## Even-odd page asymmetry

When the even cells of each word line are programmed before the odd ones, an even cell has more neighbours still to be programmed than an odd cell has. The derivation below expresses neighbour coupling as a threshold shift, finds which neighbours are programmed later, and bounds their combined effect.

### Premises and conventions

A planar array of identical floating-gate cells has word lines $n=0,1,2,\dots$ and bit lines $j=0,1,2,\dots$. A cell is even or odd according to $j$. The premises are these.

1. **Electrostatics.** All capacitances are constant. Each floating gate has capacitance $c_c$ to its control gate, $c_t$ to its channel, $c_x$ to each neighbour on the same word line, $c_y$ to each neighbour on the same bit line, and $c_{xy}$ to each diagonal neighbour. The array is treated as translation and mirror symmetric.
2. **Threshold.** A cell reaches its reading current when its own floating gate reaches a fixed potential $V^*$. The threshold voltage $T$ is the control-gate voltage that brings this about. Channels are held at zero potential and unselected word lines at a fixed pass voltage, the same in verification and in reading.
3. **Programming.** After a common erase, each cell is programmed in one pass. Word lines are taken in ascending order; on each, the even page is completed before the odd page. Charge stays in place after programming.
4. **Swing.** Programming adds electrons. The threshold change that a cell's own added charge produces in that cell is its swing $u$, with $0\le u\le D$. The swings of different cells can take any values in this range independently.
5. **Counting.** The later shift of a cell is the sum of the threshold shifts caused by those of its eight surrounding cells that are programmed after its own page is complete. The cell considered has all eight neighbours.

### From neighbour charge to threshold shift

Let $i$ and $k$ label cells, and let $V_i$ and $Q_i$ be the potential and charge of floating gate $i$. Charge balance reads

$$
Q_i=C_TV_i-\sum_k c_{ik}V_k-c_cU_{n(i)},\qquad
C_T=c_c+c_t+2c_x+2c_y+4c_{xy},
$$

where $c_{ik}$ is the capacitance between floating gates $i$ and $k$, and $U_{n(i)}$ is the voltage of the word line of cell $i$. The channel term vanishes because the channel potential is zero.

Collect the coefficients of the floating-gate potentials in a matrix $C$, with $C_{ii}=C_T$ and $C_{ik}=-c_{ik}$ for $i\ne k$. Write $C=C_T(1-K)$. The entries of $K$ are non-negative, and each of its rows sums to

$$
\frac{2c_x+2c_y+4c_{xy}}{C_T}<1,
$$

since $c_c+c_t>0$. The inverse is therefore given by the convergent series

$$
G=C^{-1}=\frac{1}{C_T}\left(1+K+K^2+\cdots\right),
$$

and all entries of $G$ are non-negative.

Now read cell $i$ by varying the voltage $U$ of its word line. This voltage acts on every floating gate of that word line, so

$$
\frac{\partial V_i}{\partial U}=\beta,\qquad
\beta=c_c\sum_{k\,\text{on the word line of}\,i}G_{ik}>0 .
$$

By translation symmetry $\beta$ is the same for all cells. Suppose that a charge $\Delta Q_k$ is added to cell $k$. At threshold $V_i$ must again equal $V^*$, which requires

$$
G_{ik}\,\Delta Q_k+\beta\,\Delta T_i=0,
\qquad
\Delta T_i=-\frac{G_{ik}}{\beta}\,\Delta Q_k .
$$

Setting $i=k$ gives the swing of the programmed cell itself, $u_k=-G_{kk}\Delta Q_k/\beta$. This is non-negative because $\Delta Q_k\le 0$ for added electrons. Eliminating $\Delta Q_k$ yields

$$
\Delta T_i=g_{ik}\,u_k,\qquad g_{ik}=\frac{G_{ik}}{G_{kk}}\ge 0 .
$$

By symmetry the eight surrounding cells have three coupling coefficients: $g_x$ along the word line, $g_y$ along the bit line and $g_{xy}$ on the diagonals. Charge balance is linear, so the shifts from several neighbours add.

### Which neighbours come later

Assign to each page the order number

$$
\tau(n,j)=2n+p(j),\qquad p(j)=0\ \text{for even } j,\quad p(j)=1\ \text{for odd } j .
$$

Ascending $\tau$ reproduces the programming order. A surrounding cell lies $l$ word lines and $m$ bit lines away, with $l,m\in\{-1,0,1\}$ and not both zero. A step of one bit line changes the parity, while $m=0$ preserves it. Hence

$$
\Delta\tau=2l+m^2\ \text{(even cell)},\qquad
\Delta\tau=2l-m^2\ \text{(odd cell)} .
$$

The neighbour is programmed later when $\Delta\tau>0$. The cases are:

| Neighbours | Number | Coefficient | $\Delta\tau$, even cell | $\Delta\tau$, odd cell |
|---|---:|---|---:|---:|
| Same word line, $l=0$, $m=\pm1$ | 2 | $g_x$ | 1 | −1 |
| Next word line, $l=1$, $m=0$ | 1 | $g_y$ | 2 | 2 |
| Next word line, $l=1$, $m=\pm1$ | 2 | $g_{xy}$ | 3 | 1 |
| Previous word line, $l=-1$, $m=0$ | 1 | $g_y$ | −2 | −2 |
| Previous word line, $l=-1$, $m=\pm1$ | 2 | $g_{xy}$ | −1 | −3 |

No entry is zero, so none of the eight neighbours belongs to the page of the cell itself. Neighbours with negative $\Delta\tau$ already hold their final charge when the cell is verified. Their influence is included in the verified threshold and adds no later shift.

### The largest later shifts

The later shift is

$$
\Delta T=\sum_{\Delta\tau_k>0}g_k u_k .
$$

Every coefficient is non-negative and every swing lies between 0 and $D$. The sum is therefore largest when every later neighbour has swing $D$. Independence of the swings makes this combination attainable. Reading the rows with positive $\Delta\tau$ from the table gives

$$
\boxed{S_{\mathrm{even}}=(2g_x+g_y+2g_{xy})D,\qquad
S_{\mathrm{odd}}=(g_y+2g_{xy})D}
$$

The smallest later shift is zero, reached when all later neighbours have zero swing. Thus $S_{\mathrm{even}}$ and $S_{\mathrm{odd}}$ are also the widths of the ranges over which neighbour data can spread a verified threshold.

The difference and the ratio of the two shifts are

$$
S_{\mathrm{even}}-S_{\mathrm{odd}}=2g_xD,\qquad
\frac{S_{\mathrm{even}}}{S_{\mathrm{odd}}}=1+\frac{2g_x}{g_y+2g_{xy}},
$$

the latter for $S_{\mathrm{odd}}>0$. The asymmetry comes from the two neighbours on the same word line: they follow an even cell but precede an odd one.

The sum of the two shifts provides a check:

$$
S_{\mathrm{even}}+S_{\mathrm{odd}}=(2g_x+2g_y+4g_{xy})D .
$$

This is the effect of all eight neighbours at full swing. Programming the odd page first would exchange the two shifts and leave their sum unchanged.

### Illustration: air gaps between word lines

Consider a model array in which air fills the gaps between word lines, while a solid dielectric fills the gaps between bit lines. Air then separates neighbours on the same bit line, and solid dielectric separates neighbours on the same word line.

All parameters of this model are assumed. The floating gates are square in plan, with edge $w=$ 20 nm, height $b=$ 10 nm and spacing $s=$ 20 nm in both directions. The tunnel dielectric is $t_t=$ 8 nm thick and the dielectric below the control gate is $t_c=$ 12 nm thick. Solid dielectric has relative permittivity $\varepsilon_d=$ 4, and air has $\varepsilon_a=$ 1. The maximum swing is $D=$ 4 V.

With parallel-plate capacitances,

$$
c_t=\frac{\varepsilon_0\varepsilon_dw^2}{t_t},\quad
c_c=\frac{\varepsilon_0\varepsilon_dw^2}{t_c},\quad
c_x=\frac{\varepsilon_0\varepsilon_dwb}{s},\quad
c_y=\frac{\varepsilon_0\varepsilon_ywb}{s},\quad
c_{xy}=fc_y .
$$

Here $\varepsilon_y=\varepsilon_a$ for the air gap, and the diagonal fraction is assumed to be $f=$ 0.1. For comparison, the same array is also evaluated with solid dielectric between the word lines, $\varepsilon_y=\varepsilon_d$, and the same $f$.

For the air-gap array, $c_x/C_T=$ 0.0915 and $c_y/C_T=$ 0.0229. The matrix $C$ is set up for 6 word lines and 6 bit lines, with the electrostatics closed periodically in both directions. The cells considered lie on word line $n=2$, so their neighbouring word lines keep the ascending order. Inverting $C$ and forming $g_{ik}=G_{ik}/G_{kk}$ gives:

| Quantity | Air between word lines | Solid between word lines |
|---|---:|---:|
| $g_x$ | 0.0927 | 0.0839 |
| $g_y$ | 0.0245 | 0.0839 |
| $g_{xy}$ | 0.00678 | 0.0216 |
| $S_{\mathrm{even}}$ (V) | 0.894 | 1.18 |
| $S_{\mathrm{odd}}$ (V) | 0.152 | 0.509 |
| $S_{\mathrm{even}}-S_{\mathrm{odd}}$ (V) | 0.741 | 0.671 |
| $S_{\mathrm{even}}/S_{\mathrm{odd}}$ | 5.87 | 2.32 |

In this model the air gap lowers the largest later shift of both pages, but it raises both their difference and their ratio. The gap reduces $c_y$ and $c_{xy}$ and leaves $c_x$ unchanged. Since $C_T$ contains all of these capacitances, it falls, and the direct ratio $c_x/C_T$ rises from 0.0785 to 0.0915. The computed $g_x$ rises as well, and with it the difference $2g_xD$.

The largest later shifts of the two pages and their difference are plotted against the relative permittivity $\varepsilon_y$ between the word lines, with the cell dimensions above, $\varepsilon_d=$ 4, $f=$ 0.1 and $D=$ 4 V held fixed. As $\varepsilon_y$ falls from the value of the solid dielectric to that of air, both shifts decrease, but $S_{\mathrm{odd}}$ decreases slightly more, so the difference grows.

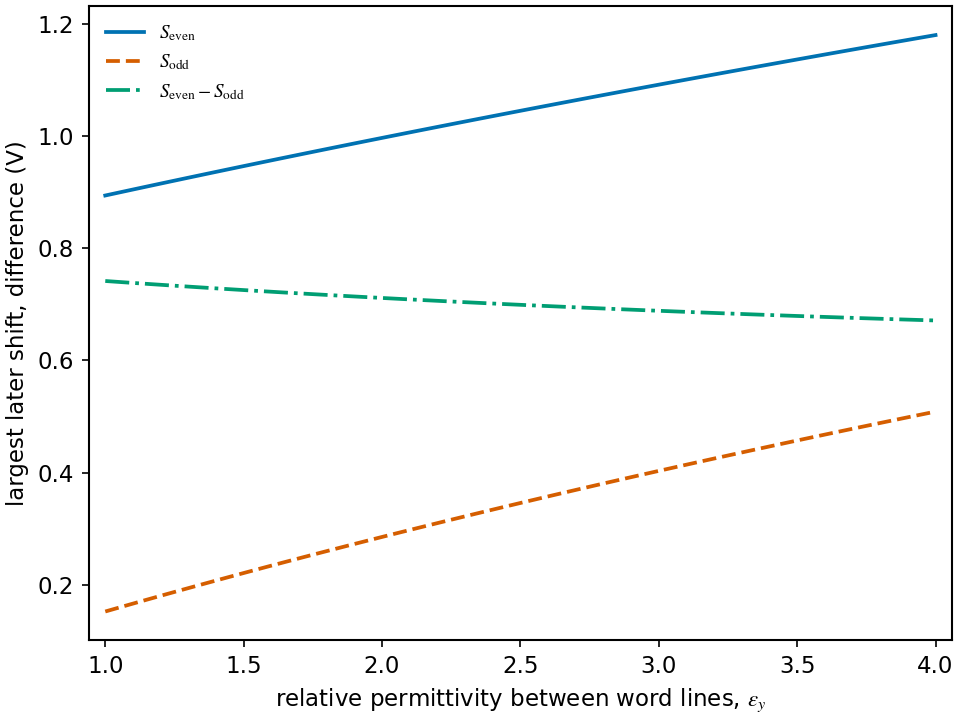

